IONISED FRACTION OF A TRACE ELEMENT IN THE ANALYTICAL PLASMA

1. Result and conventions

Trace element X in a plasma at temperature T, with free-electron density ne set by the plasma.

Reaction: X ⇌ X⁺ + e⁻
Densities: na (atoms), ni (single ions).
Ionisation efficiency: α = ni/(na + ni). It describes the plasma itself; ion extraction and detection are not part of it.

Claim:

α = S/(ne + S)
S = 2 (Zi/Za) (2π me kT/h²)^(3/2) exp(−Ei/kT)

Conventions:
- k is the Boltzmann constant, h the Planck constant, me the electron mass.
- Ei > 0 is the energy from the atomic ground level to the ionic ground level plus an electron at rest.
- Za and Zi are internal partition functions, each with energies counted from its own ground level: Z = Σ g exp(−E/kT), over a stated finite set of bound levels.
- The factor 2 is the spin weight of the free electron. It is not contained in Zi.
- S is a number density, so S/ne is a pure number.

Both routes aim at ni ne/na = S. Dividing by ne gives ni/na = S/ne, hence

α = (S/ne)/(1 + S/ne) = S/(ne + S).

Half ionisation: α = 1/2 exactly when S = ne.

2. Route A: minimum of the free energy

Idea: distribute N trace nuclei between atom and ion, hand each released electron to the plasma, and minimise the total free energy at fixed T and volume V.

Step A1. Translational states. For a particle of mass m in volume V,

(V/h³) ∫ 4πp² exp(−p²/2mkT) dp = V (2πmkT/h²)^(3/2) = V/Λ³, with Λ = h/√(2πmkT).

The integral runs over p from 0 to ∞.

Step A2. One-particle partition functions, with the atomic ground level as common zero of energy:

Qa = Za V/Λa³
Qi = Zi exp(−Ei/kT) V/Λi³
Qe = 2 (V/Λe³)

The cost Ei is booked on the ion, so the electron carries kinetic energy alone.

Step A3. Chemical potential of the electrons. For Ne independent classical particles the partition function is Qe^Ne/Ne!. With Stirling's formula,

Fe = −kT Ne [ln(Qe/Ne) + 1].

Differentiate at fixed T and V:

μe = ∂Fe/∂Ne = −kT ln(Qe/Ne) = kT ln(ne Λe³/2).

Step A4. Free energy of the trace element. Let x be the ionised fraction, so Ni = Nx and Na = N(1 − x). The same formula for atoms and ions gives

Ftr/(NkT) = x ln x + (1 − x) ln(1 − x) − x ln(Qi/Qa) + const.

The constant holds ln N − 1 − ln Qa and does not depend on x.

Step A5. Electrons handed over. The plasma gains Nx electrons. Since N ≪ Ne, its free energy rises by Nx μe to first order in N/Ne, and ne stays fixed. The function to minimise is

G(x)/(NkT) = x ln x + (1 − x) ln(1 − x) − x ln(Qi/Qa) + x μe/kT.

Step A6. Stationary point:

ln[x/(1 − x)] = ln(Qi/Qa) − μe/kT.

The second derivative of G/(NkT) is 1/[x(1 − x)], positive for 0 < x < 1. The stationary point is therefore the single minimum.

Step A7. Insert Qi/Qa and μe:

x/(1 − x) = (Zi/Za) (Λa/Λi)³ exp(−Ei/kT) · 2/(ne Λe³).

Step A8. Heavy masses. (Λa/Λi)³ = (Mi/Ma)^(3/2), with Mi = Ma − me when the mass equivalent of the binding energy is left out. For a given atomic mass of 31 amu this factor lies below 1 by 2.7 × 10⁻⁵. Set Mi = Ma. Then

x/(1 − x) = S/ne, so x = α = S/(ne + S). ∎

3. Route B: balance of photoionisation and radiative recombination

Idea: count events per unit volume and time. No free energy or chemical potential enters.

Local equilibrium is taken to mean that the populations at a point equal those in a closed enclosure at the same T and ne. In that enclosure the radiation is Planckian, and each process balances its own reverse.

Step B1. Choose one atomic level j (weight gj, energy Ej) and one ionic level k (weight gk, energy Ek) linked by

photon + X(j) ⇌ X⁺(k) + electron.

Threshold: I = Ei + Ek − Ej.
Energy balance at electron speed v, with the heavy particle at rest: hν = I + me v²/2.
Hence dν = (me v/h) dv.

Step B2. Ionisation. The photon density per unit frequency is (8πν²/c³) n̄, with n̄ = 1/[exp(hν/kT) − 1]. Multiply by the speed c and the photoionisation cross-section σp. Events per unit volume and time in dv:

nj σp (8πν²/c²) n̄ (me v/h) dv.

Step B3. Recombination. The electrons have the Maxwell speed distribution

f(v) = 4πv² (me/2πkT)^(3/2) exp(−me v²/2kT).

Spontaneous and stimulated emission together give the factor 1 + n̄. With recombination cross-section σr, events per unit volume and time in dv:

nk ne v f(v) σr (1 + n̄) dv.

Step B4. Link the two cross-sections. Microscopic reversibility, for cross-sections averaged over initial and summed over final sublevels, reads

(weight × momentum²) × σ, forward = (weight × momentum²) × σ, reverse.

Photon side: weight 2gj (two polarisations), momentum hν/c.
Electron side: weight 2gk (two spin states), momentum me v.

σr = (gj/gk) (hν/c)²/(me v)² σp.

The polarisation weight stands in the numerator of σr and the spin weight in the denominator; both equal 2, so neither shows. The photon density of step B2 also carries the polarisation weight, which therefore cancels in the balance. The spin weight of the electron remains as the factor 2 in S.

Step B5. Equate B2 and B3. From the definition of n̄,

1 + n̄ = n̄ exp(hν/kT) = n̄ exp(I/kT) exp(me v²/2kT).

The last exponential cancels the one in f(v). The factors σp, n̄, ν² and v also cancel:

nj · 8π me/(h c²) = nk ne · 4π (me/2πkT)^(3/2) (gj/gk) h²/(me² c²) · exp(I/kT).

Solve for the densities:

nk ne/nj = 2 (gk/gj) (me³/h³) (2πkT/me)^(3/2) exp(−I/kT)
= 2 (gk/gj) (2π me kT/h²)^(3/2) exp(−I/kT).

The speed v has dropped out, so the balance holds in every interval dv, and the form of σp is immaterial.

Step B6. From one pair of levels to all. Boltzmann populations within each species:

nj = na gj exp(−Ej/kT)/Za
nk = ni gk exp(−Ek/kT)/Zi

Insert these and I = Ei + Ek − Ej. The weights gj, gk and the energies Ej, Ek cancel:

ni ne/na = 2 (Zi/Za) (2π me kT/h²)^(3/2) exp(−Ei/kT) = S.

With section 1, α = S/(ne + S). ∎

4. What each route assumes

Common to both:
- One temperature T for electron motion and level populations.
- ne is given and is not changed by the trace element.
- X occurs as neutral atom or single ion; double ions, negative ions and molecules are left out.
- Ei and the bound levels are those of isolated particles; shifts caused by the surrounding charges are left out.
- Electrons are classical, with a mean occupation of each state far below 1.

Route A alone:
- The equilibrium state minimises the free energy at fixed T and V.
- Atoms, ions and electrons are independent particles, numerous enough for Stirling's formula.
- N ≪ Ne, used in the first-order expansion of step A5.
- Mi = Ma, used in step A8.
No cross-section, rate or radiation field is needed.

Route B alone:
- Each process balances its reverse in the reference enclosure.
- Microscopic reversibility connects σp and σr.
- Radiation in the enclosure follows Planck's law, including stimulated emission.
- At least one pair of levels has a non-zero σp.
- Recoil of the heavy particle is left out.
No chemical potential, Stirling formula or count of heavy-particle translational states is needed.

The Planck field belongs to the reference enclosure. If the radiation in the plasma differs from it while the populations still equal those of the enclosure, the result for α stands.

5. Numbers for a model analyte

Given: T = 8000 K, ne = 2 × 10²¹ m⁻³.
Assumed: Ei = 10.5 eV, Zi = 9, Za = 6.
The results belong to this model analyte and are not measured properties of phosphorus.

kT = 0.689 eV
Ei/kT = 15.2
(2π me kT/h²)^(3/2) = 1.73 × 10²⁷ m⁻³
S = 1.26 × 10²¹ m⁻³
S/ne = 0.629
α = 38.6 %

Classical check. The mean occupation of the lowest electron state is exp(μe/kT) = ne Λe³/2 = 5.8 × 10⁻⁷, far below 1.

Half ionisation. Here S < ne, so the analyte is less than half ionised. Keep ne, Zi and Za fixed and solve S(T) = ne: T = 8227 K.

Sensitivity to temperature. With ne, Zi and Za fixed, d ln S/d ln T = 3/2 + Ei/kT. Since dα/d ln S = α(1 − α),

dα/d ln T = α(1 − α)(3/2 + Ei/kT) = 3.97.

To first order, a rise of T by 1 % adds 4.0 percentage points to α.

Sensitivity to electron density. At fixed T, dα/d ln ne = −α(1 − α) = −0.237. More free electrons shift the balance towards the atom.

The rise of α from mostly atoms to mostly ions moves to higher temperature as ne increases. The curves show α against T for the given ne, a tenth of it and ten times it, with Ei = 10.5 eV, Zi = 9 and Za = 6 held fixed. The marked lines cross on the curve for the given ne at its half-ionisation temperature, 8227 K.

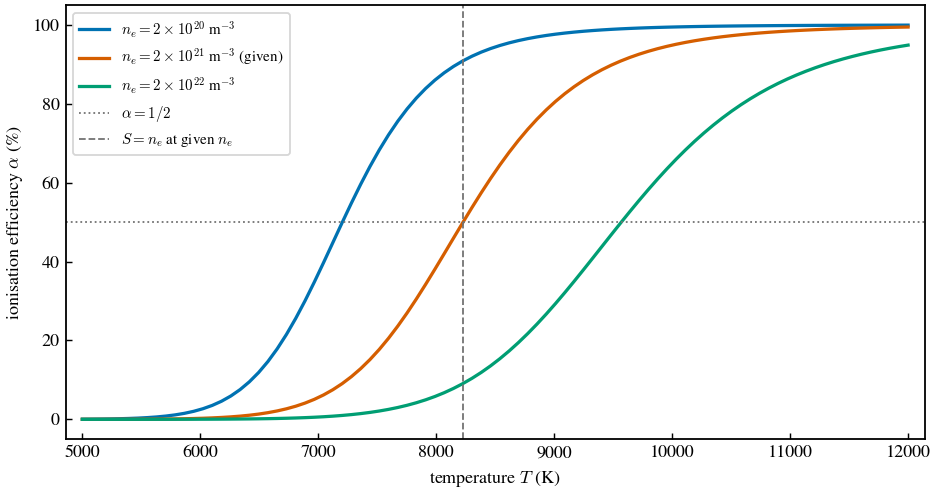

